Charge-2 Higgs condensate and the deconfined Z₂ phase

1. Premises

Write a spin ½ as S_i = ½ f_i†σf_i, with one fermionic spinon f per site. The change f_i → exp(iθ_i)f_i leaves every spin unchanged, so a spinon carries charge 1 under a U(1) gauge redundancy and a spinon pair carries charge 2. Our model is a compact U(1) gauge field coupled to the phase φ_i of a condensate of charge q. Unpaired spinons are taken to be gapped and enter as static integer charges Q_i with an even sum.

We set ħ = 1 and work at zero temperature. The lattice has sites i, links l = ij and plaquettes p, and covers a closed orientable surface of genus g. Each link carries an angle A_ij = −A_ji and its conjugate integer electric field E_ij = −E_ji. Each site carries an integer n_i conjugate to φ_i. With Φ_p the sum of A around p,

H = (U/2) Σ_l E_l² − K₀ Σ_p cos Φ_p − J Σ_l cos(φ_i − φ_j − qA_ij).   (1)

Here U > 0, K₀ ≥ 0 and J ≥ 0, and the model has no charging energy for n_i. H is invariant under A_ij → A_ij + θ_i − θ_j, φ_i → φ_i + qθ_i. Physical states obey the corresponding Gauss law,

Σ_j E_ij + q n_i + Q_i = 0.   (2)

We use the stability theorem for product states. Let the unperturbed Hamiltonian be a sum of independent terms, one per site, link or plaquette, each with a unique ground state and a gap above a common positive bound. Its product ground state then stays unique and gapped, with local expectation values analytic in the couplings, under a sum of bounded finite-range terms that are each small enough compared with that bound. The threshold is independent of the system size.

2. From U(1) to Z₂

Equation (2) fixes n_i once the E_ij are given, so physical states can be labelled by the electric fields alone. What remains of (2) is the requirement that n_i be an integer:

Σ_j E_ij + Q_i ≡ 0 (mod q).   (3)

In this labelling the J term shifts E_ij by ±q, and n_i and n_j follow automatically. The phases φ drop out:

H = Σ_l h_l − K₀ Σ_p cos Φ_p,   h = (U/2)E² − J cos qA.   (4)

Take q = 2 and the condensed regime J ≫ U. The link potential has two wells, at A = 0 and A = π. Near either one it is −J + 2(δA)²J, so the oscillation frequency is ω = 2√(JU). Tunnelling splits the two lowest levels by an energy that we call 2Γ, with Γ/ω → 0 as J/U → ∞.

Let σᶻ = ±1 label the two wells. The operator exp(iπE) shifts A by π and exchanges them, so on the doublet it is σˣ. The ground state of h is nodeless and therefore has σˣ = +1. Hence h = constant − Γσˣ with Γ > 0.

The operator exp(iA) changes the parity of E, so its projection on the doublet is mσᶻ. The factor m is real because both states are even in A, and m → 1 as the wells narrow. For K₀ ≪ ω we project (4) on the doublets and obtain

H = −K Σ_p B_p − Γ Σ_l σˣ_l,   B_p = ∏_(l in p) σᶻ_l,   (5)

with K = K₀m⁴ on the square lattice. Exponentiating (3) gives

G_i = ∏_(l at i) σˣ_l = (−1)^(Q_i).   (6)

This is a Z₂ gauge theory. The condensate absorbs charge in units of 2, so the parity of the charge survives. A plaquette with B_p = −1 holds flux π and is called a vison.

3. Duality to the transverse-field Ising model

Choose 2g independent non-contractible loops on the dual lattice, whose sites are the plaquettes. Let X_a be the product of σˣ over the links cut by loop a. A loop cuts an even number of links of each plaquette, so X_a commutes with every B_p and with H. A product of σᶻ along a suitable non-contractible loop of the original lattice reverses one X_a and preserves every G_i. All 4^g sets of values X_a = ±1 therefore occur.

Work in the σˣ basis, and pick a reference configuration η_l = ±1 in one such sector. Any other configuration of that sector differs from it on a set of links that forms closed loops, because the G_i agree. These loops cross each of the 2g dual loops an even number of times, because the X_a agree. They are thus the boundary of a set of plaquettes. Mark that set by τᶻ_p = −1 and the rest by τᶻ_p = +1. For the link l between plaquettes p and p′,

σˣ_l = η_l τᶻ_p τᶻ_p′,   B_p = τˣ_p.

The second relation holds because B_p reverses σˣ on all links of p. A set and its complement have the same boundary, so we keep the Ising states with ∏_p τˣ_p = 1. Equation (5) becomes

H = −K Σ_p τˣ_p − Γ Σ_l η_l τᶻ_p τᶻ_p′.   (7)

Each sector is a transverse-field Ising model on the dual lattice. The product of η around a contractible dual loop is −1 raised to the enclosed charge. Around loop a it is X_a.

4. Degeneracy and deconfinement

At Γ = 0 each sector has one ground state, with all τˣ = +1 and with the same energy. The degeneracy is 4^g.

The stability theorem, applied to (7), keeps one gapped ground state per sector at small Γ/K. By the linked-cluster theorem, its energy is a sum over connected clusters of link operators that return every τˣ to +1. In such a cluster the links used an odd number of times form closed dual loops, and η enters through its products around these loops. Two results follow.

First, a cluster that depends on X_a must wind around the surface. If the shortest non-contractible dual loop has L links, the 4^g energies agree at all orders below Γ^L/K^(L−1).

Second, a cluster that contributes to the interaction of two charges must reach or surround both, so its order grows with their separation. At any fixed order the energy stops changing beyond a finite separation. The charges are deconfined.

In the opposite limit K = 0, the ground state without charges has σˣ = +1 on every link and is unique for every g. For two unit charges, (6) forces a string of σˣ = −1 between them. It costs 2ΓR, where R is the number of links in the shortest path, so the charges are confined.

The unique ground state persists at small K/Γ by the stability theorem. For g ≥ 1 the two limits have different degeneracies, so a phase transition separates them. In (7) with η = 1, the deconfined phase is the paramagnet and the confined phase is the ferromagnet. Since τᶻ creates or removes a vison, ferromagnetic order is a vison condensate.

5. The vison gap on the square lattice

Take a large square lattice with unit spacing, Q_i = 0 and η = 1. A vison is a reversed τˣ and costs 2K. The Γ term moves it to any of four neighbouring plaquettes with amplitude −Γ, so to first order

ε(k) = 2K − 2Γ(cos k₁ + cos k₂).

The minimum, at k = 0, is 2K − 4Γ.

At second order the Γ term creates and removes vison pairs, with intermediate energy 4K. In the vacuum this lowers the energy by Γ²/(4K) per link. A vison blocks the process on its own four links, which adds Γ²/K.

The vison can also move two steps: a pair appears with one member next to it, and that member then annihilates with it. There are 4 × 3 = 12 such paths, each of amplitude −Γ²/(4K), which give −3Γ²/K at k = 0. The gap per vison is therefore

Δ = 2K − 4Γ − 2Γ²/K + O(Γ³/K²).   (8)

On a closed surface visons occur in pairs, because ∏_p τˣ_p = 1.

To estimate the transition point, put r = Γ/K and assume the form Δ = 2K(1 − r/r_c)^ν. Matching its expansion to (8) requires ν/r_c = 2 and ν(ν − 1)/(2r_c²) = −1. Dividing the second condition by the first gives (ν − 1)/r_c = −1, so r_c = 1/3 and ν = 2/3. This estimate, which rests on the assumed form, places the deconfined phase at Γ/K below about 1/3.

The matching of the assumed form to (8) is shown in the plot of Δ/K against r, together with the first-order and second-order gaps. The three curves agree at small r, but the first-order gap closes at r = 1/2 and the second-order gap already at r = 0.41. The assumed form bends down further and reaches zero at r_c = 1/3, the estimated onset of the vison condensate.

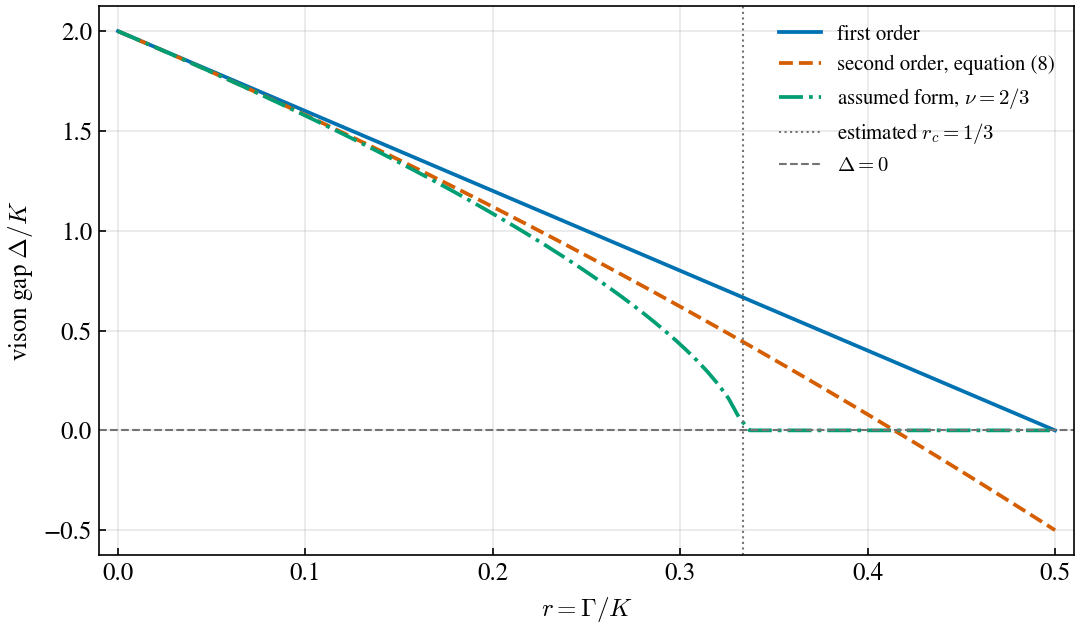

6. A charge-1 condensate

For q = 1, condition (3) is empty: n_i can screen any integer charge. The links in (4) are then unconstrained. At K₀ = 0 the ground state is a product of the ground states of h = (U/2)E² − J cos A.

The gap of h is U/2 at J = 0 and approaches √(JU) for J ≫ U, where there is a single well. It is continuous in J and never vanishes, because the nodeless ground state is nondegenerate. At fixed U it thus has a positive lower bound over all J ≥ 0.

The stability theorem then gives a strip of small K₀ in which the ground state is unique and gapped for every J. Without static charges, the strip joins the Higgs regime J ≫ U to the vacuum of the pure gauge theory (J = 0 and all n_i = 0), where an electric line costs U/2 per link as K₀ → 0. No phase transition lies on this path. For q = 2 the link gap 2Γ tends to zero at large J, so there is no such bound, and K/Γ can become large.

7. Illustration: the triangular-lattice quantum dimer model

Put σˣ = −1 on links occupied by a dimer. One dimer per site gives G_i = −1, which is (6) with Q_i = 1. Let |α⟩ and |β⟩ be the two arrangements of parallel dimers on a rhombus, and let F count the rhombi in either arrangement. With flip amplitude t > 0 and energy V per flippable rhombus,

H = t Σ_rhombi (|α⟩ − |β⟩)(⟨α| − ⟨β|) + (V − t)F.

A flip acts as the product of B_p on two triangles, so it conserves the X_a. On a torus the coverings fall into four classes c.

The first sum is non-negative and annihilates the equal-amplitude superposition of all coverings in a class. These four states are therefore ground states at the Rokhsar–Kivelson (RK) point V = t. Near that point their mean energies are ℰ_c = (V − t)F_c, where F_c is the average of F over the class. We compute how far the four values differ.

Take an L × L torus with L/2 odd, sites (x, y), and bond directions e₁ = (1, 0), e₂ = (0, 1), e₃ = (1, 1). The antisymmetric Kasteleyn matrix M has entries 1, (−1)^x and (−1)^x from (x, y) along these directions. Its three directional parts anticommute, so −M² has the eigenvalues

λ = 4(s₁ + s₂ + s₃),   s₁ = sin²k₁,   s₂ = sin²k₂,   s₃ = cos²(k₁ + k₂).

Each momentum is 2π/L times an integer for a periodic boundary, or times a half-odd integer for an antiperiodic one. By Kasteleyn's theorem, each of the four boundary conditions gives a Pfaffian P_c that counts one class c negatively and the other three positively. If class c holds Z_c of the Z coverings,

P_c = Z − 2Z_c = ∏_k λ^(1/4),   Z = ½ Σ_c P_c.

To fix the sign, give each bond direction its own positive weight. Then λ stays positive, so no P_c passes through zero. For odd L/2 each class is absent from the coverings built from one suitable direction, and in that limit P_c = Z > 0.

The elements of M⁻¹ = −M(−M²)⁻¹ are momentum averages ⟨…⟩. Along the bonds their magnitudes are d_j = 2⟨s_j/λ⟩, with d₁ + d₂ + d₃ = ½. Define w = 2⟨1/λ⟩. Across the long diagonal of the rhombus with sides e₁ and e₂, the element is, up to its orientation sign,

2⟨cos(k₁ + k₂) cos(k₁ − k₂)/λ⟩ = w − d₁ − d₂.

Wick's theorem for Pfaffians gives one term for each pairing of the four corners, with a minus sign for the crossed pairing. Either arrangement on this rhombus thus has relative weight d₁² + d₂² − d₃(w − d₁ − d₂). The other orientations follow by permuting indexes. Summing over both arrangements and all 3L² rhombi gives the signed count of F,

C_c = L²P_c [½ + 2(d₁² + d₂² + d₃²) − w].

These counts carry the same class signs as the P_c, so

F_c = (C − C_c)/(Z − P_c),   C = ½ Σ_c C_c.

Lattice rotations permute three of the classes, which therefore share one mean energy. The fourth belongs to the doubly antiperiodic Pfaffian. Call its mean energy ℰ, and let δ be the magnitude of its difference from the other three. For the assumed model parameters t = 1 meV and V = 0.9 meV:

L = 6:   ℰ = −1.02 meV,   δ = 0.012 meV
L = 10:   ℰ = −2.80 meV,   δ = 0.0031 meV
L = 14:   ℰ = −5.49 meV,   δ = 2.3 × 10⁻⁵ meV
L = 18:   ℰ = −9.08 meV,   δ = 9.9 × 10⁻⁶ meV

From L = 6 to L = 18 the mean energy per site changes by 0.89 percent, while δ falls by a factor of 1200. On the largest torus the four RK states have mean energies that agree to a fraction 1.1 × 10⁻⁶ of ℰ, in line with the degeneracy 4^g = 4 of a deconfined Z₂ phase at g = 1.